# Conductance sum identity of a gradual-channel transistor

I want the relation between the transconductance and the drain conductance of an n-channel thin-film transistor whose film contains traps. The claim is that their sum is fixed by the gate voltage and does not depend on the drain voltage. First I show why the sheet conductance depends on a single voltage difference. The identity then follows from one integral.

## Conventions and premises

The coordinate $x$ runs from the source at $x=0$ to the drain at $x=L$. The coordinate $z$ runs from the gate insulator at $z=0$ to the back of the film at $z=d$. The channel width is $W$, and $q>0$ is the elementary charge. The source is grounded, and $V_G$ and $V_D$ are measured from it. The current $I_D$ is positive when it enters the drain terminal. I write the electron quasi-Fermi energy as $E_F(x)=-qV(x)$, which defines the channel voltage $V$.

My premises are these.

1. **Steady state, one carrier type.** Electrons carry the current. There is no gate leakage, generation or recombination. The temperature $T$ is uniform and fixed.
2. **Gradual channel.** Poisson's equation is solved along $z$ alone at each $x$, and $V$ does not vary with $z$.
3. **Local equilibrium.** Free and trapped electrons at a given $x$ are occupied according to the same $E_F(x)$. The density of states may vary with $z$ and with energy in any way, but it is the same at all $x$ and does not change with bias.
4. **One gate.** The electric field vanishes at the back of the film, so no second electrode fixes a potential there.
5. **Mobility.** The mobility $\mu$ may depend on $z$ and on the transverse state of the film at the same $x$, but not on the lateral field.
6. **Ideal contacts.** $V(0)=0$ and $V(L)=V_D$, with $L$ independent of bias.

The derivatives
$$g_m=\left(\frac{\partial I_D}{\partial V_G}\right)_{V_D},\qquad g_d=\left(\frac{\partial I_D}{\partial V_D}\right)_{V_G}$$
compare neighbouring steady states, so the traps have reached their new occupancy after each change of bias.

## Why the sheet conductance depends on $V_G-V$

Let $\psi(x,z)$ be the electrostatic potential. An electron state of energy $E_0$ at $\psi=0$ has energy $E_0-q\psi$. Its distance from the quasi-Fermi energy is
$$E_0-q\psi-E_F=E_0-q(\psi-V).$$
The occupancy of every state therefore depends on the potentials through
$$\varphi=\psi-V$$
alone. So does the free-electron density $n(\varphi,z)$, and so does the charge density $\rho(\varphi,z)$. Raising $\varphi$ lowers every state relative to $E_F$ and adds electrons. Hence $\rho$ does not increase with $\varphi$. The same holds for the charge per area $Q_{it}(\varphi(0))$ of traps at the insulator interface.

Since $V$ does not vary with $z$, Poisson's equation becomes
$$\frac{d}{dz}\!\left(\varepsilon\frac{d\varphi}{dz}\right)=-\rho(\varphi,z),\qquad \varphi'(d)=0 .$$
At the insulator, with capacitance per area $C_i$, Gauss's law gives
$$C_i\,[V_G-V_B-\psi(0)]=-\varepsilon\varphi'(0)-Q_{it}(\varphi(0)).$$
The constant $V_B$ collects the work-function difference, the fixed insulator charge and the chosen zero of $\psi$. I now set
$$u=V_G-V .$$
With $\psi(0)=\varphi(0)+V$ the condition reads
$$C_i\,[u-V_B-\varphi(0)]=-\varepsilon\varphi'(0)-Q_{it}(\varphi(0)).$$
The voltages $V_G$ and $V$ have disappeared except in the combination $u$.

It remains to show that a given $u$ leaves no choice of profile. Suppose $\varphi_1$ and $\varphi_2$ both solve the problem, and let $\delta=\varphi_1-\varphi_2$. I multiply the difference of the two Poisson equations by $\delta$ and integrate by parts:
$$-\delta(0)\,\varepsilon\delta'(0)-\int_0^d\varepsilon\,\delta'^2\,dz=-\int_0^d\delta\,[\rho(\varphi_1,z)-\rho(\varphi_2,z)]\,dz\ \ge 0 .$$
The right side is not negative because $\rho$ does not increase with $\varphi$. The difference of the two insulator conditions gives
$$\varepsilon\delta'(0)=C_i\delta(0)-[Q_{it}(\varphi_1(0))-Q_{it}(\varphi_2(0))].$$
Multiplied by $\delta(0)$, this yields $\delta(0)\,\varepsilon\delta'(0)\ge C_i\,\delta(0)^2$. Together,
$$0\le -C_i\,\delta(0)^2-\int_0^d\varepsilon\,\delta'^2\,dz .$$
Both terms on the right must vanish, so $\delta=0$ throughout the film. The profile $\varphi(z)$ is fixed by $u$, and with it the sheet conductance
$$G(u)=q\int_0^d\mu\,n(\varphi(z),z)\,dz .$$
The shape of the trap distribution enters the function $G$, but it does not add a second argument. I take $G$ to be continuous on an open interval that contains all values of $u$ in the channel.

## The current as one integral

The electron current density along $x$ is driven by the gradient of the quasi-Fermi energy:
$$J_x=\mu n\frac{dE_F}{dx}=-q\mu n\frac{dV}{dx}.$$
This form contains both drift and diffusion. The current that enters the drain flows towards negative $x$, so $I_D=-W\int_0^d J_x\,dz$, or
$$I_D=W\,G(V_G-V)\,\frac{dV}{dx}.$$
By premise 1 the current is the same at every $x$. I integrate over the channel and change the variable from $x$ to $V$ with the contact values of premise 6:
$$I_D L=W\int_0^{V_D}G(V_G-V)\,dV .$$
The substitution $u=V_G-V$, $du=-dV$, turns this into
$$\boxed{\,I_D=\frac{W}{L}\int_{V_G-V_D}^{V_G}G(u)\,du\,}$$
The gate voltage appears in both limits, the drain voltage in the lower limit alone.

## The identity

The fundamental theorem of calculus applies because $G$ is continuous. At fixed $V_G$ the lower limit moves down by $dV_D$, which gives
$$g_d=\frac{W}{L}\,G(V_G-V_D).$$
At fixed $V_D$ both limits move up by $dV_G$, so
$$g_m=\frac{W}{L}\,[\,G(V_G)-G(V_G-V_D)\,].$$
The drain-end terms cancel in the sum:
$$\boxed{\,g_m+g_d=\frac{W}{L}\,G(V_G)\,}$$
The right side contains no $V_D$. At $V_D=0$ the formula for $g_m$ gives zero, so the sum also equals the drain conductance at zero drain voltage:
$$g_m(V_G,V_D)+g_d(V_G,V_D)=g_d(V_G,0).$$

## What the sum means

**A common shift.** Let gate and drain both rise by a finite $\Delta$. The lower limit $V_G-V_D$ stays in place, and
$$I_D(V_G+\Delta,V_D+\Delta)-I_D(V_G,V_D)=\frac{W}{L}\int_{V_G}^{V_G+\Delta}G(u)\,du .$$
The added current belongs to the source end of the integral. Division by $\Delta$ and the limit $\Delta\to0$ give the identity again.

**Three terminals.** If the source sits at $V_S$ and all voltages are measured from a common reference, the integral runs from $V_G-V_D$ to $V_G-V_S$. Then
$$\frac{\partial I_D}{\partial V_S}=-\frac{W}{L}G(V_G-V_S),$$
and the derivatives with respect to $V_G$, $V_D$ and $V_S$ add to zero. The sum $g_m+g_d$ is thus minus the response to the source voltage.

**The two ends of the channel.** For $G(V_G)>0$ and $G(V_G-V_D)>0$, the share of the drain conductance is
$$\frac{g_d}{g_m+g_d}=\frac{G(V_G-V_D)}{G(V_G)}=\frac{V'(0)}{V'(L)} .$$
The last step uses $I_D=WG\,dV/dx$ at both ends with the same nonzero current. The two measured slopes therefore give the ratio of the lateral gradients of $V$ at source and drain.

**The converse.** Suppose a differentiable function $I_D(V_G,V_D)$ vanishes at $V_D=0$ and obeys $g_m+g_d=f(V_G)$ with continuous $f$. I follow it along the line $(V_G-V_D+t,\;t)$ from $t=0$ to $t=V_D$. The chain rule gives
$$\frac{d}{dt}I_D(V_G-V_D+t,\,t)=f(V_G-V_D+t),$$
and integration gives
$$I_D(V_G,V_D)=\int_{V_G-V_D}^{V_G}f(u)\,du .$$
A sum that is independent of drain voltage is therefore equivalent to the one-integral form of the current, with $f=(W/L)G$.

## A sheet conductance with an exponential trap tail

For the numbers I need one concrete $G$. I take a model of a hydrogenated amorphous silicon transistor with uniform permittivity and constant mobility $\mu$. The film is semi-infinite, and its field vanishes at great depth. There are no interface traps. The tail states have the density
$$g(E)=\frac{N_t}{k_BT_0}\,e^{(E-E_c)/k_BT_0},\qquad T_0>T,$$
which the model continues over all energies. Here $E_c$ is the local band edge. I fix the zero of $\psi$ so that $E_F-E_c=q\varphi$, and define $V_0=k_BT_0/q$. With $y=(E-E_F)/k_BT$ the trapped density is
$$n_t=N_t\,e^{\varphi/V_0}\,\frac{T}{T_0}\int_{-\infty}^{\infty}\frac{e^{yT/T_0}}{1+e^{y}}\,dy=N'e^{\varphi/V_0},\qquad N'=N_t\,\frac{\pi T/T_0}{\sin(\pi T/T_0)} .$$
The free density follows Boltzmann statistics, $n=N_c\,e^{q\varphi/k_BT}$. The model counts the trapped charge alone in Poisson's equation.

Let $F=-\varphi'$. Then $\varphi''=F\,dF/d\varphi$, and $\varepsilon\varphi''=qn_t$ integrates from the field-free depth, where $\varphi\to-\infty$, to
$$\varepsilon F=D_0\,e^{\varphi/2V_0},\qquad D_0=\sqrt{2\varepsilon qN'V_0}.$$
With $dz=-d\varphi/F$ and the surface value $\varphi_s=\varphi(0)$,
$$G=q\mu\int_{-\infty}^{\varphi_s}\frac{n}{F}\,d\varphi=G_0\,e^{m\varphi_s/2V_0},\qquad m=\frac{2T_0}{T}-1,\qquad G_0=\frac{2q\mu N_c\varepsilon V_0}{mD_0}.$$
I measure the voltage across the insulator in units of $2V_0$:
$$w=\frac{\varepsilon F(0)}{2C_iV_0}=A\,e^{\varphi_s/2V_0},\qquad A=\frac{D_0}{2C_iV_0}.$$
The insulator condition and the sheet conductance become
$$u=V_B+2V_0\left[w+\ln\frac{w}{A}\right],\qquad G=G_0\left(\frac{w}{A}\right)^{m}.$$
The first relation rises steadily with $w$ and covers all real $u$, so each $u$ has one $w$. Hence $G$ is a smooth, increasing function of $u$. With $du=2V_0(1+1/w)\,dw$ the current integral is
$$I_D=\frac{W}{L}\,\frac{2V_0G_0}{A^m}\left[\frac{w^{m+1}}{m+1}+\frac{w^m}{m}\right]_{w_D}^{w_S},$$
where $w_S$ belongs to $u=V_G$ and $w_D$ to $u=V_G-V_D$.

## Numerical illustration

The transistor has $W$ = 0.1 mm and $L$ = 0.01 mm, and it works at 300 K with $V_G$ = 20 V. All material parameters are assumed:

| Assumed parameter | Value |
|---|---|
| tail temperature $T_0$ | 400 K |
| tail density $N_t$ | 10²⁰ cm⁻³ |
| effective band density $N_c$ | 3 × 10¹⁹ cm⁻³ |
| free-electron mobility $\mu$ | 10 cm²/(V s) |
| relative permittivity of the film | 12 |
| relative permittivity of the insulator | 7 |
| insulator thickness | 300 nm |
| offset $V_B$ | 0.8 V |

They give $V_0$ = 0.0345 V, $m$ = 1.67, $A$ = 1390 and $w_S$ = 280. The ratio $n/n_t$ grows with $\varphi$ because $T_0>T$, so it is largest at the insulator interface at the source end. There it is 0.0310, which measures the free charge that the model leaves out of Poisson's equation.

I obtain $g_m$ and $g_d$ by central differences of the closed formula for $I_D$. I change one terminal voltage at a time by ±0.01 V and solve for $w$ anew at each bias.

| $V_D$ (V) | $w_D$ | $I_D$ (µA) | $g_m$ (µS) | $g_d$ (µS) | $g_m+g_d$ (µS) |
|---|---|---|---|---|---|
| 5 | 208 | 2.96 | 0.290 | 0.451 | 0.741 |
| 10 | 136 | 4.61 | 0.520 | 0.222 | 0.741 |
| 15 | 64.0 | 5.29 | 0.678 | 0.0633 | 0.741 |

Each entry is rounded separately. The sheet conductance at the source end gives, without any differentiation of the current,
$$\frac{W}{L}\,G(V_G)=\frac{W}{L}\,G_0\left(\frac{w_S}{A}\right)^m,$$
which is 0.741 µS. From the first row to the last, $g_d$ falls and $g_m$ rises by the same amount, and their sum stays at this value. These currents and conductances are results of the model with its assumed parameters.

The cancellation of the drain-end terms in $g_m+g_d$ is plotted against $V_D$ for this transistor, with $V_G$ fixed at 20 V and the material parameters of the table. At $V_D=0$ the drain conductance makes up the whole sum. As $V_D$ rises, $g_m$ gains what $g_d$ loses, and the sum stays level.

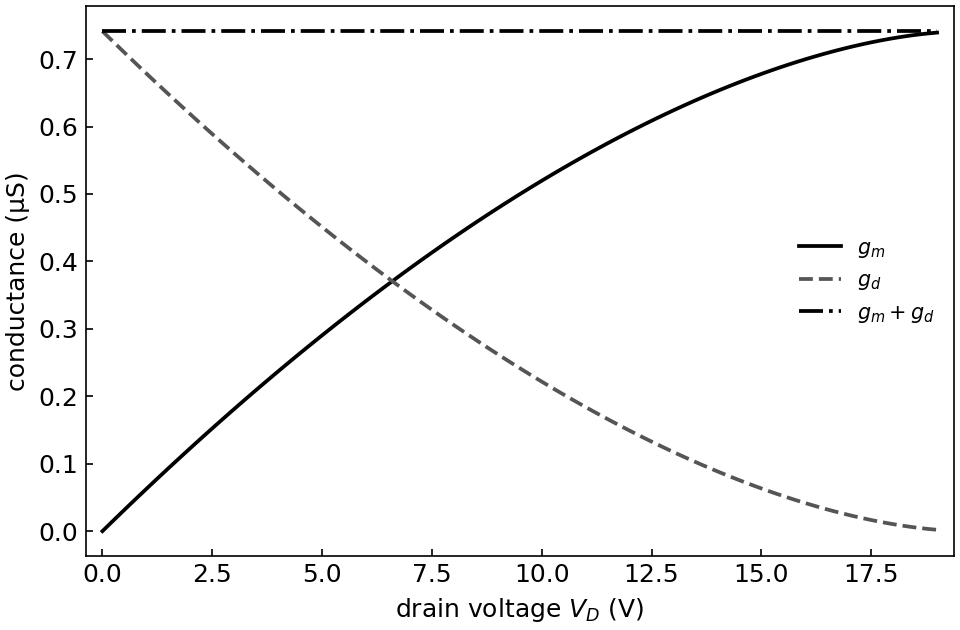

